# Why can the flux to a hot rotating disc be computed with cold-gas properties?

**Question.** I am modelling trimethylindium carried in nitrogen to a rotating disc at 750 °C. The gas far from the disc is still and cold. Near the disc the density falls, while the viscosity and the diffusion coefficient rise. I have been told that the transport-limited flux nevertheless equals that of an isothermal calculation with ambient-gas properties, provided that $\rho\mu$ and $\rho^2D$ are constant across the layer. How does this follow, and what does it give in numbers?

---

**Answer.** Measuring height by the mass of gas below it, instead of by distance, removes the density from every equation that fixes the flux. The derivation follows.

## Premises and notation

Let $z$ be the height above the disc, $r$ the radius, and $(u,v,w)$ the radial, azimuthal and axial velocities. A prime means $d/dz$, and the subscript $\infty$ marks the ambient gas.

1. The disc is infinite, has uniform temperature and turns at angular speed $\Omega$. The flow is steady, laminar and axisymmetric, and the gas is Newtonian. Gravity, if included, acts along the axis.
2. The flow has the similarity form $u=rF(z)$, $v=rG(z)$, $w=w(z)$. The density $\rho$, viscosity $\mu$, diffusion coefficient $D$ and precursor mass fraction $Y$ depend on $z$ alone.
3. The gas is ideal and the Mach number is low, so the density follows from one uniform thermodynamic pressure $p$, and $\rho T$ is constant. The density is positive everywhere, including at the disc.
4. The ambient gas has no radial or azimuthal motion: $F,G\to0$, with their derivatives, as $z\to\infty$. The disc draws gas in, so $\rho w$ tends to a negative constant.
5. Across the layer, $\rho\mu=\rho_\infty\mu_\infty$ and $\rho^2D=\rho_\infty^2D_\infty$. With premise 3 this means $\mu\propto T$ and $D\propto T^2$.
6. The precursor is a trace species that obeys Fick's law. Thermal diffusion, gas-phase reactions and the net mass flow through the surface are omitted. Transport limitation means $Y=0$ at the disc.

## Equations for the heated gas

Mass conservation, $r^{-1}\partial_r(r\rho u)+\partial_z(\rho w)=0$, becomes

$$2\rho F+(\rho w)'=0. \tag{1}$$

For the momentum equations we need the pressure and the viscous forces.

*Pressure.* In the axial momentum equation every term other than $\partial_z p$ depends on $z$ alone. Hence $\partial_z p$ does too, and $\partial_r p$ cannot vary with $z$. In the ambient gas all other terms of the radial equation vanish, so $\partial_r p=0$ there, and therefore at every height.

*Viscous forces.* The normal stresses $\tau_{rr}$ and $\tau_{\theta\theta}$ are equal and independent of $r$, so their contributions to the radial force cancel. The stress $\tau_{r\theta}=\mu r\,\partial_r(v/r)$ is zero. What remains is $\tau_{rz}=\mu rF'$ and $\tau_{\theta z}=\mu rG'$.

After division by $r$, the radial and azimuthal equations are

$$\rho\,(F^2-G^2+wF')=(\mu F')', \tag{2}$$

$$\rho\,(2FG+wG')=(\mu G')'. \tag{3}$$

The precursor balance, simplified with mass conservation, is

$$\rho wY'=(\rho DY')'. \tag{4}$$

The boundary conditions at the disc are $F=0$, $G=\Omega$, $w=0$, $Y=0$. Far away, $F,G\to0$ and $Y\to Y_\infty$.

## The density-weighted height

Define

$$\zeta(z)=\int_0^z\frac{\rho(z_1)}{\rho_\infty}\,dz_1,\qquad W=\frac{\rho w}{\rho_\infty}. \tag{5}$$

Since $\rho$ is positive and tends to $\rho_\infty$, $\zeta$ increases from zero to infinity as $z$ does. The chain rule gives

$$\frac{d}{dz}=\frac{\rho}{\rho_\infty}\frac{d}{d\zeta}. \tag{6}$$

**Mass.** Equation (1) becomes $2\rho F+\rho\,dW/d\zeta=0$, so

$$2F+\frac{dW}{d\zeta}=0. \tag{7}$$

**Momentum.** The convective term in (2) is

$$\rho wF'=\rho_\infty W\,\frac{\rho}{\rho_\infty}\frac{dF}{d\zeta}=\rho W\frac{dF}{d\zeta}.$$

The viscous term is

$$(\mu F')'=\frac{\rho}{\rho_\infty}\frac{d}{d\zeta}\left(\frac{\rho\mu}{\rho_\infty}\frac{dF}{d\zeta}\right)=\rho\,\nu_\infty\frac{d^2F}{d\zeta^2},\qquad \nu_\infty=\frac{\mu_\infty}{\rho_\infty}.$$

The last equality uses $\rho\mu=\rho_\infty\mu_\infty$. Every term now carries one factor $\rho$, which divides out. The same steps apply to $G$, and we obtain

$$F^2-G^2+W\frac{dF}{d\zeta}=\nu_\infty\frac{d^2F}{d\zeta^2}, \tag{8}$$

$$2FG+W\frac{dG}{d\zeta}=\nu_\infty\frac{d^2G}{d\zeta^2}. \tag{9}$$

**Precursor.** The diffusive flux towards the disc transforms as

$$\rho DY'=\frac{\rho^2D}{\rho_\infty}\frac{dY}{d\zeta}=\rho_\infty D_\infty\frac{dY}{d\zeta}. \tag{10}$$

Inserting this in (4) and dividing by $\rho$ gives

$$W\frac{dY}{d\zeta}=D_\infty\frac{d^2Y}{d\zeta^2}. \tag{11}$$

The boundary conditions keep their form, with $W=0$ replacing $w=0$ at the disc.

For an isothermal gas at the ambient temperature, $\rho=\rho_\infty$, $\zeta=z$ and $W=w$. Its equations and boundary conditions are precisely (7)–(9) and (11). Each heated solution thus corresponds to an isothermal solution with the same $F$, $G$, $W$ and $Y$ as functions of $\zeta$. The comparison is between these corresponding solutions.

## The flux

Equation (11) is first order in $dY/d\zeta$, so

$$\frac{dY}{d\zeta}=\left.\frac{dY}{d\zeta}\right|_0\exp\left(\frac1{D_\infty}\int_0^\zeta W\,d\zeta_1\right).$$

Integrating from the disc to the ambient gas gives

$$\left.\frac{dY}{d\zeta}\right|_0=\frac{Y_\infty}{\delta},\qquad
\delta=\int_0^\infty\exp\left(\frac1{D_\infty}\int_0^\zeta W\,d\zeta_1\right)d\zeta. \tag{12}$$

The integral converges because $W$ tends to a negative constant. By (10), the mass flux to the disc is $\rho_\infty D_\infty Y_\infty/\delta$.

To count molecules, let $m_p$ and $m_g$ be the molecular masses of precursor and carrier. For a trace species with mole fraction $x$, $Y=(m_p/m_g)x$, and the total number density is $n_\infty=\rho_\infty/m_g=p/(k_BT_\infty)$. Dividing the mass flux by $m_p$ yields

$$\boxed{J=\frac{n_\infty D_\infty x_\infty}{\delta}} \tag{13}$$

Every quantity on the right belongs to the isothermal problem at ambient temperature. The heated and isothermal fluxes are therefore equal at the same $\Omega$, $p$, $T_\infty$ and $x_\infty$. The temperature profile sets the physical height $z$ belonging to each $\zeta$, but does not enter $J$.

The dependence on speed follows from the scaling

$$\zeta=\sqrt{\nu_\infty/\Omega}\;\eta,\qquad F=\Omega f(\eta),\qquad G=\Omega g(\eta),\qquad W=\sqrt{\nu_\infty\Omega}\;h(\eta).$$

It removes $\nu_\infty$ and $\Omega$ from (7)–(9), and (12) becomes

$$\delta=\sqrt{\frac{\nu_\infty}{\Omega}}\int_0^\infty\exp\left(\mathrm{Sc}\int_0^\eta h\,d\eta_1\right)d\eta,\qquad \mathrm{Sc}=\frac{\nu_\infty}{D_\infty}. \tag{14}$$

On a given solution branch $h(\eta)$, and at fixed gas properties, $\delta\propto\Omega^{-1/2}$. Specifying $\delta$ is then equivalent to specifying the disc speed.

## What happens at the hot surface

Let $w$ as a subscript mark values at the disc. Since $\rho_w/\rho_\infty=T_\infty/T_w$, the physical gradient there is

$$\left.\frac{dx}{dz}\right|_0=\frac{T_\infty}{T_w}\frac{x_\infty}{\delta}. \tag{15}$$

The other two factors of the local flux are $n_w=n_\infty T_\infty/T_w$ and $D_w=D_\infty(T_w/T_\infty)^2$. In the product $n_wD_w\,(dx/dz)_0$ the temperature ratios cancel, and (13) returns. The faster diffusion is offset by the lower density and the shallower gradient.

Relative to the isothermal problem, the diffusion coefficient at the disc rises with disc temperature, the number density and the gradient $(dx/dz)_0$ fall along one common curve, and the flux, which is the product of all three, stays level. The ratios are plotted on a logarithmic scale for ambient gas at 300 K and fixed $p$, $x_\infty$ and $\delta$.

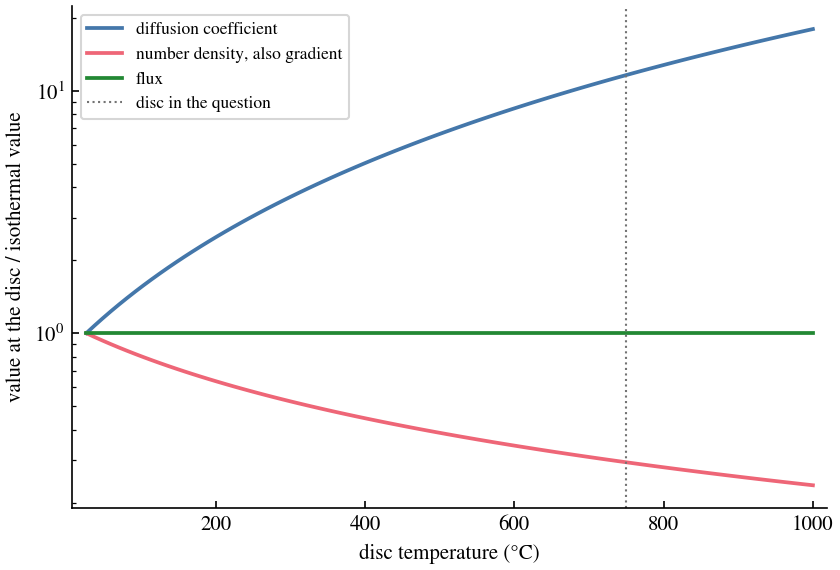

## Numerical illustration: trimethylindium in nitrogen

Take a disc at 750 °C, ambient nitrogen at 300 K, a pressure of 100 torr and an ambient trimethylindium mole fraction of 10⁻⁴. Let the disc speed be set so that the isothermal problem has $\delta=$ 2 mm. The ambient diffusion coefficient at this pressure is an assumed model parameter, $D_\infty=$ 0.6 cm²/s. Premises 5 and 6 are also taken as properties of the model.

The ambient number density is $n_\infty=p/(k_BT_\infty)=$ 3.22 × 10²⁴ m⁻³. Equation (13) then gives

$J=$ 9.66 × 10¹⁸ m⁻² s⁻¹.

The same flux can be evaluated at the hot surface:

| Quantity | Ambient reference | At the disc |
|---|---|---|
| Temperature (K) | 300 | 1023 |
| Number density (m⁻³) | 3.22 × 10²⁴ | 9.44 × 10²³ |
| Diffusion coefficient (cm²/s) | 0.6 | 6.98 |
| Length $x_\infty/\text{gradient}$ (mm) | 2 | 6.82 |
| Flux (m⁻² s⁻¹) | 9.66 × 10¹⁸ | 9.66 × 10¹⁸ |

The ambient column uses the gradient in $\zeta$, and the disc column uses the gradient in $z$. Mixing the columns breaks the cancellation: inserting $D_w$ in (13) while keeping $n_\infty$ and $\delta$ would multiply the flux by $(T_w/T_\infty)^2=$ 11.6. With the ambient values used throughout, this model gives a trimethylindium flux to the hot disc of 9.66 × 10¹⁸ molecules per square metre per second.